# Tunnel emission from a quantised accumulation layer: where the power 5/3 comes from

The tunnel current from a single filled subband is the product of a sheet charge, an attempt rate and a transmission $T$. For a triangular well, the first two factors together grow as $F^{5/3}$, where $F$ is the oxide field. A bulk emitter with an exponential transmission has the prefactor $F^2$ instead. The derivation below gives both powers and shows which part of the field dependence belongs to $T$.

## Premises and conventions

Silicon fills $z>0$ and the oxide lies at $z<0$. The gate is positive, so electrons gather at the interface and tunnel towards negative $z$. The symbols $q$, $F$, $F_s$ and $J$ denote magnitudes, $\varepsilon_{ox}$ and $\varepsilon_s$ are absolute permittivities, and energies are counted from the silicon band bottom at $z=0^+$. The premises are:

1. The interface and the oxide hold no charge. The net charge of the silicon resides in the electrons of one subband, with sheet density $n_s$, and the field vanishes deep in the silicon.
2. The electron potential energy in the silicon is triangular, $V(z)=qF_s z$, where $F_s$ is the silicon field at the interface. A later section replaces this premise by the field of the layer's own charge.
3. Motion normal to the interface has the mass $m_z$ and separates from motion along it. The transmission depends on the normal energy $E_0$ alone, so it is the same for every electron of the subband.
4. The level $E_0$ is that of a well with a hard wall at $z=0$.
5. Leakage is weak: rates are taken to leading order in $T$, and the part of the electron's probability that lies in the oxide is left out of the normalisation.

The transmission is defined by a reference problem. A plane wave of normal energy $E_0$ arrives at the same oxide from silicon with a flat band at zero energy, and $T$ is the transmitted flux divided by the incident flux.

## Step 1: the oxide field sets the charge and the well

Without interface charge, the electric displacement is continuous:

$$\varepsilon_s F_s=\varepsilon_{ox}F \quad\Rightarrow\quad F_s=\frac{\varepsilon_{ox}}{\varepsilon_s}F .$$

Gauss's law, applied from the interface to the field-free depth of the silicon, gives

$$q n_s=\varepsilon_{ox}F .$$

The charge available for emission and the slope of the well are therefore both proportional to $F$.

## Step 2: the lowest level

The normal part $\psi(z)$ of the wave function obeys

$$-\frac{\hbar^2}{2m_z}\psi''+qF_s z\,\psi=E\psi .$$

Define the length

$$\ell=\left(\frac{\hbar^2}{2m_z qF_s}\right)^{1/3}$$

and the variable $u=z/\ell-E/(qF_s\ell)$. The equation becomes $d^2\psi/du^2=u\psi$. Its solution that decays into the silicon is the Airy function $\mathrm{Ai}(u)$.

The hard wall requires $\psi(0)=0$, so $\mathrm{Ai}(-E/(qF_s\ell))=0$. Let $-a_1$ be the zero of $\mathrm{Ai}$ nearest the origin, with $a_1=$ 2.338. The lowest level is then

$$E_0=a_1qF_s\ell=a_1\left(\frac{\hbar^2q^2F_s^2}{2m_z}\right)^{1/3}.$$

A steeper well squeezes the electron, and the level rises as $F_s^{2/3}$.

## Step 3: the attempt rate

The escape rate follows from comparing the wave function at the wall in two problems, the well and the plane wave that defines $T$.

**The well.** Let $\psi$ be real and normalised on $z>0$, and form

$$G(z)=\psi'^2+\frac{2m_z}{\hbar^2}\,(E_0-qF_sz)\,\psi^2 .$$

Its derivative is

$$G'=2\psi'\left[\psi''+\frac{2m_z}{\hbar^2}(E_0-qF_sz)\psi\right]-\frac{2m_zqF_s}{\hbar^2}\psi^2 .$$

The bracket vanishes by the Schrödinger equation. Since $G$ tends to zero deep in the silicon, integration from $0$ to infinity gives

$$G(0)=\frac{2m_zqF_s}{\hbar^2}\int_0^\infty\psi^2\,dz=\frac{2m_zqF_s}{\hbar^2}.$$

With $k=\sqrt{2m_zE_0}/\hbar$, this reads

$$\psi'(0)^2+k^2\psi(0)^2=\frac{2m_zqF_s}{\hbar^2}.$$

**The plane wave.** In the reference problem the silicon holds $e^{-ikz}+r\,e^{ikz}$, with the first term moving towards the oxide. At the wall,

$$|\psi'|^2+k^2|\psi|^2=k^2\left(|1-r|^2+|1+r|^2\right)=2k^2\left(1+|r|^2\right).$$

Flux conservation gives $|r|^2=1-T$, so the sum equals $4k^2$ to leading order in $T$. The incident flux is $\hbar k/m_z$ and the transmitted flux is $T\hbar k/m_z$.

**The comparison.** At a given energy, the outgoing-wave condition on the gate side fixes the wave function in the oxide up to a constant factor. It thereby fixes the ratio of slope to value at the wall. The transmitted flux per unit of $|\psi'|^2+k^2|\psi|^2$ is consequently the same in both problems, to leading order in $T$. The escape rate of one electron from the well is

$$\frac{T\hbar k/m_z}{4k^2}\;\frac{2m_zqF_s}{\hbar^2}=T\,\frac{qF_s}{2\hbar k}.$$

The factor that multiplies $T$ is the attempt rate:

$$\nu=\frac{qF_s}{2\sqrt{2m_zE_0}} .$$

**Classical reading.** A particle of energy $E_0$ leaves the wall with momentum $\sqrt{2m_zE_0}$. The constant force $qF_s$ reverses this momentum, so the particle returns after the time $2\sqrt{2m_zE_0}/(qF_s)$. The inverse of this time is $\nu$. The quantum rate equals one trial per classical round trip.

## Step 4: the current and its power of the field

Each of the $n_s$ electrons per unit area escapes at the rate $\nu T$. The current density is

$$J=q\,n_s\,T(E_0)\,\frac{qF_s}{2\sqrt{2m_zE_0}} .$$

To collect the powers of $F$, insert $k=\sqrt{a_1}/\ell$, which follows from Step 2:

$$\nu=\frac{qF_s\ell}{2\hbar\sqrt{a_1}}=\frac{1}{2\sqrt{a_1}}\left(\frac{q^2F_s^2}{2m_z\hbar}\right)^{1/3}.$$

With $qn_s=\varepsilon_{ox}F$ and $F_s=\varepsilon_{ox}F/\varepsilon_s$ this becomes

$$\boxed{\;\frac{J}{T(E_0)}=\frac{\varepsilon_{ox}}{2\sqrt{a_1}}\left(\frac{q^2\varepsilon_{ox}^2}{2m_z\hbar\,\varepsilon_s^2}\right)^{1/3}F^{5/3}\;}$$

The power has three sources:

| Factor | Power of $F$ |
|---|---|
| sheet charge $qn_s$ | $1$ |
| force $qF_s$ that returns the electron | $1$ |
| inverse momentum $1/\sqrt{2m_zE_0}$ | $-1/3$ |
| product $J/T$ | $5/3$ |

The stronger force shortens the round trip, while the larger momentum at the wall lengthens it. The net attempt rate grows as $F^{2/3}$.

## Step 5: why a bulk emitter gives the square

Take a bulk emitter at zero temperature with a flat band, $g$ equivalent valleys, an isotropic mass $m_\parallel$ along the interface and a Fermi energy $E_F$ that does not depend on $F$. States of normal energy between $E$ and $E+dE$ contribute the factor $dE/(2\pi\hbar)$ for motion towards the wall. The filled states of motion along the interface number $g\,m_\parallel(E_F-E)/(\pi\hbar^2)$ per unit area, spin included. Hence

$$J_{bulk}=\frac{q\,g\,m_\parallel}{2\pi^2\hbar^3}\int_0^{E_F}(E_F-E)\,T(E)\,dE .$$

Let the oxide barrier have the height $\Phi$ at the interface and the mass $m_{ox}$, and let the electron leave the barrier inside the oxide. At the distance $x$ from the interface, the barrier stands $\Phi-E-qFx$ above the electron's energy. The WKB exponent is

$$2S(E)=\frac{2}{\hbar}\int_0^{(\Phi-E)/(qF)}\sqrt{2m_{ox}(\Phi-E-qFx)}\,dx=\frac{4\sqrt{2m_{ox}}\,(\Phi-E)^{3/2}}{3\hbar qF}.$$

With $T=e^{-2S}$, the slope of $\ln T$ at the Fermi energy defines an energy width $d$:

$$\frac1d=\frac{2\sqrt{2m_{ox}(\Phi-E_F)}}{\hbar qF}.$$

Let $d$ be much smaller than $E_F$ and let $\ln T$ be linear over a few widths. The integral then becomes

$$T(E_F)\int_0^\infty w\,e^{-w/d}\,dw=T(E_F)\,d^2 ,$$

and therefore

$$J_{bulk}=\frac{q\,g\,m_\parallel d^2}{2\pi^2\hbar^3}\,T(E_F)\propto F^2\,T(E_F).$$

One factor $d$ comes from the range of normal energies that contribute. The other comes from the number of filled states along the interface within that range. A single subband has one normal energy, so this integration is absent and the charge and the attempt rate take its place.

## Step 6: what the transmission itself carries

The power $5/3$ belongs to $J/T$. What multiplies the exponential in $J$ depends on how $T$ is modelled.

**Bare exponential.** With $T=e^{-2S(E_0)}$, the current is a constant times $F^{5/3}e^{-2S(E_0)}$. The exponent contains $\Phi-E_0$, and $E_0$ rises with the field. The exponent is therefore not strictly proportional to $1/F$.

**Matched waves.** Now match the plane wave to the WKB wave in the oxide at the abrupt interface. Let $\kappa_0=\sqrt{2m_{ox}(\Phi-E_0)}/\hbar$ be the decay constant at the wall, and neglect the slope of the WKB amplitude beside $\kappa_0$. Continuity of $\psi$ and of $\psi'/m$ gives

$$\frac{ik(r-1)}{m_z}=\frac{\kappa_0(1+r)}{m_{ox}} .$$

With the ratio $\rho=(k/m_z)/(\kappa_0/m_{ox})$, the solution is

$$r=\frac{1+i\rho}{i\rho-1},\qquad |1+r|^2=\frac{4\rho^2}{1+\rho^2}.$$

The WKB connection formula at the far turning point gives the transmitted flux $(\hbar\kappa_0/m_{ox})\,|1+r|^2e^{-2S}$. Division by the incident flux $\hbar k/m_z$ yields

$$T=M\,e^{-2S(E_0)},\qquad M=\frac{4\rho}{1+\rho^2}.$$

For small $\rho$, $M$ tends to $4\rho$, which is proportional to $\sqrt{E_0/(\Phi-E_0)}$. The root of $E_0$ supplies a factor $F^{1/3}$, so

$$J\propto F^{2}\,(\Phi-E_0)^{-1/2}\,e^{-2S(E_0)} .$$

This agrees with $J/T\propto F^{5/3}$, because the missing third of a power now sits inside $T$. An extraction that divides measured currents by a computed $T$ must therefore state which of the two forms of $T$ it uses.

## Step 7: the layer's own charge

The charge that creates $F_s$ is spread over the well, so the field falls with depth. Replace premise 2 by Poisson's equation for the filled subband, with exchange and correlation left out, and assume that its lowest solution is bound. Let $N(z)=\int_0^z\psi^2dz'$ be the fraction of the layer between the wall and $z$. Gauss's law gives

$$V'(z)=qF_s\,[1-N(z)] .$$

In the variable $z/\ell$, with energies in units of $qF_s\ell$, the Schrödinger and Poisson equations with the hard wall contain no parameter. The level is therefore $E_0=c\,qF_s\ell$ with a pure number $c$, and it still scales as $F^{2/3}$.

The argument of Step 3 holds with $E_0-V(z)$ in place of $E_0-qF_sz$. It replaces the force $qF_s$ by its average over the layer:

$$\int_0^\infty V'\psi^2\,dz=qF_s\int_0^1(1-N)\,dN=\frac{qF_s}{2}.$$

The attempt rate becomes $qF_s/(4\sqrt{2m_zE_0})$ with the new $E_0$. It again scales as $F^{2/3}$, so $J/T\propto F^{5/3}$ survives. The numerical coefficient changes.

## Numerical illustration: accumulated (100) silicon under a 7 nm oxide

An oxide voltage of 7 V is given across the 7 nm SiO₂ layer. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The other parameters are assumed:

- oxide: relative permittivity 3.9, barrier $\Phi=$ 3.1 eV, tunnelling mass 0.5 $m_e$;
- silicon: six conduction ellipsoids along the cubic axes, with longitudinal mass 0.9 $m_e$ and transverse mass 0.2 $m_e$.

The two ellipsoids whose long axis is normal to the interface have the larger $m_z$ and hence the lowest level. The triangular well of premise 2 and the matched transmission $T=Me^{-2S}$ are used, with $E_0$ kept at its hard-wall value. The model gives:

| Quantity | Value |
|---|---|
| oxide field $F$ | 1 V/nm |
| silicon field $F_s$ | 0.333 V/nm |
| sheet density $n_s$ | 2.16 × 10¹³ cm⁻² |
| level $E_0$ | 0.392 eV |
| attempt rate $\nu$ | 8.32 × 10¹³ s⁻¹ |
| quotient $J/T$ | 2.87 × 10⁸ A/cm² |
| WKB exponent $2S$ | 21.5 |
| matching factor $M$ | 1.05 |
| transmission $T$ | 4.70 × 10⁻¹⁰ |
| current density $J$ | 0.135 A/cm² |

Two premises can be tested with these numbers. At zero temperature, the Fermi energy lies $\pi\hbar^2n_s/(2m_\parallel)=$ 0.129 eV above $E_0$, where $m_\parallel$ is the transverse mass and the 2 counts the valleys. The next level of the same valleys lies 0.293 eV above $E_0$, and the lowest level of the other four valleys lies 0.255 eV above it. Both stay empty, as a single filled subband requires. The electron leaves the barrier 2.71 nm from the interface, which is inside the oxide.

Raising the oxide voltage to 7.7 V multiplies $J/T$ by 1.172. A square law would give 1.210.

The plot below shows $J/T$ and its two factors, the sheet charge and the attempt rate, against the oxide voltage for the 7 nm oxide, each relative to its value at 4 V. The attempt rate grows more slowly than the charge, and their product stays below the square law of the bulk emitter. At 10 V, $J/T$ has grown by a factor of 4.61, against 6.25 for the square law.

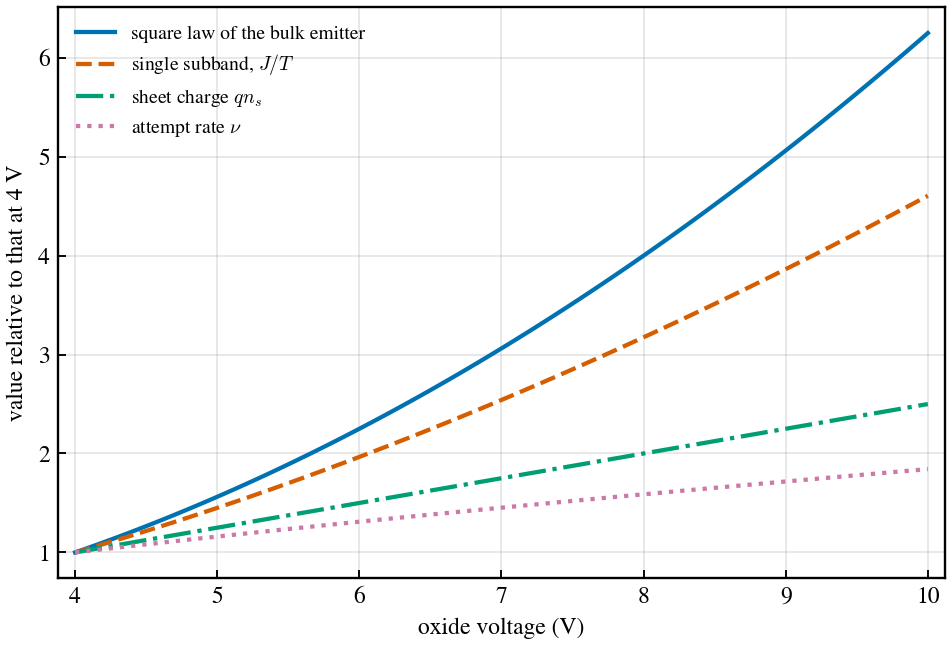

